# Counting interface traps by their loss

These notes follow a model of n-type silicon under an oxide at 300 K, biased in depletion. Traps at the interface exchange electrons with the conduction band. $G_p$ is the conductance per area that remains once the oxide's series capacitance has been removed, and $\omega=2\pi f$. All three curves have the same total trap capacitance $C_{it}$; only the response times differ.

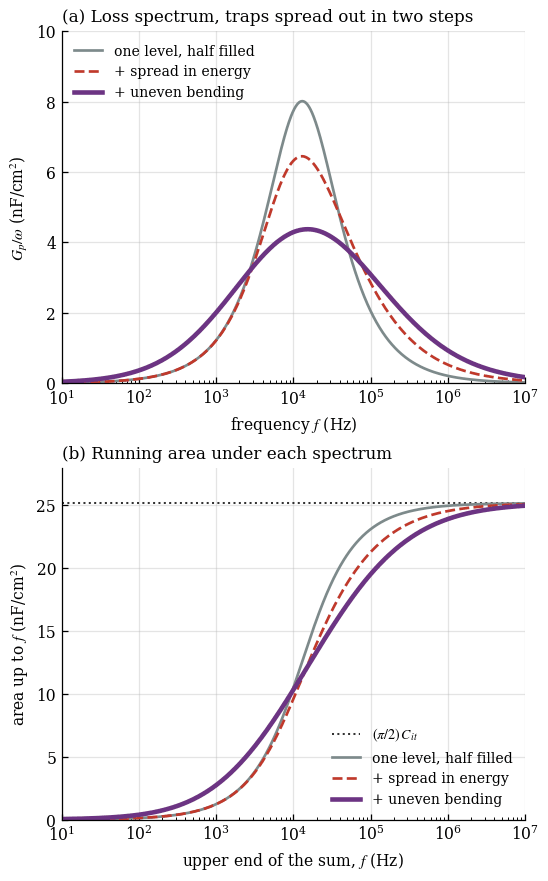

**1. Panel (a), the grey summit: one response time**

A trap follows a slow signal without loss and ignores a fast one. In between, its charge lags the voltage and energy is dissipated. For a single response time $\tau_i$,

$$\frac{G_p}{\omega}=C_{it}\,\frac{\omega\tau_i}{1+(\omega\tau_i)^2}.$$

The maximum lies at $\omega\tau_i=1$, so its position gives the time: $1/(2\pi\times1.3\times10^4\ \mathrm{Hz})\approx12\ \mathrm{\mu s}$. Its height is $C_{it}/2$. Read the height, double it, and keep the result for the notes below.

**2. Panel (a), the left foot of the red curve: why it hides the grey one**

Now the traps are spread evenly in energy. The summit drops, and above 100 kHz red stands clear of grey, yet below about 1 kHz nothing changes that the eye can find. Of the two feet, only the right one has moved.

The reason lies in how a trap relaxes. Capture and emission both help, and together they give $\tau_i=f_0\tau$, where $f_0$ is the trap's mean occupancy and $\tau$ is the time for capture alone. Levels far above the Fermi level are nearly empty because they emit quickly, so their times can be very short. Levels far below it hardly emit, but capture still works, and no time exceeds $\tau$.

The close match at the foot has a further cause. At low frequency the loss is $\omega C_{it}$ times the mean response time. Weighted by their capacitance, the traps have occupancies spread uniformly from 0 to 1, with mean ½. That is exactly the occupancy of the grey level.

**3. Panel (a), the left foot of the purple curve: slow traps at last**

Purple rises well before the other two, so something must now respond more slowly than $\tau$ did. Fixed charge in the oxide makes the band bending uneven along the surface. Where the bands bend more, fewer electrons reach the interface, and capture slows exponentially.

The standard deviation here is 40 mV, against a thermal voltage of 25.85 mV. One standard deviation therefore changes the response time by a factor $e^{40/25.85}\approx4.7$, upwards or downwards. The purple curve is an average of red curves shifted left and right along the logarithmic axis, with the patches of surface taken to act in parallel.

**4. Panel (a), the purple summit: a ruler that has changed length**

Apply the doubling rule of note 1 to this maximum. It finds only a little over half of $C_{it}$, although no trap has been removed. The factor suited to the red curve, 2.49, does better but still misses about a third.

Each factor belongs to one shape. To choose the right one for purple, you would need to know how uneven the bending is before you could count the traps.

**5. Panel (a), the two crossings of purple and red: loss moved, not removed**

Between the crossings purple lies below red; outside them it lies above. Shifting a curve along a logarithmic axis leaves its area unchanged, and so does averaging shifted copies. The area missing from the middle must therefore equal the area gained in the two wings together.

**6. Panel (b), where purple crosses red: the first debt repaid**

Panel (b) adds up the area from the low-frequency side, with $\ln f$ as the variable. The slope of each curve here is thus its height in panel (a).

Follow purple from the left. Its lead over red grows to about 2 nF/cm² near 3 kHz, where the heights in panel (a) are equal. From there red climbs faster, and it draws level just above 10 kHz. Purple then falls behind, and starts to catch up only after the second crossing in panel (a). The right wing settles what the left wing did not.

**7. Panel (b), the dotted line: the count**

All three curves approach one ceiling. For a single response time the area is

$$C_{it}\int_0^\infty\frac{dx}{1+x^2}=\frac{\pi}{2}\,C_{it},\qquad x=\omega\tau_i,$$

and $\tau_i$ has dropped out. Parallel traps simply add their areas, whatever their times. Divide the height of the dotted line by 1.57 and compare with the number kept from note 1. The grey summit gave the same count, but only because its shape was known.

**8. Panel (b), the purple curve at $10^6$ Hz: the price of stopping early**

Broad spectra reach the ceiling late. If a measurement ended here, the gap up to the dotted line would be lost.

Part of it can be recovered from panel (a). For every trap, the area beyond the last frequency is at least as large as its loss at that frequency. Read the purple height at $10^6$ Hz in panel (a) and add it to the purple area in panel (b): most of the gap closes, and the sum stays below the line.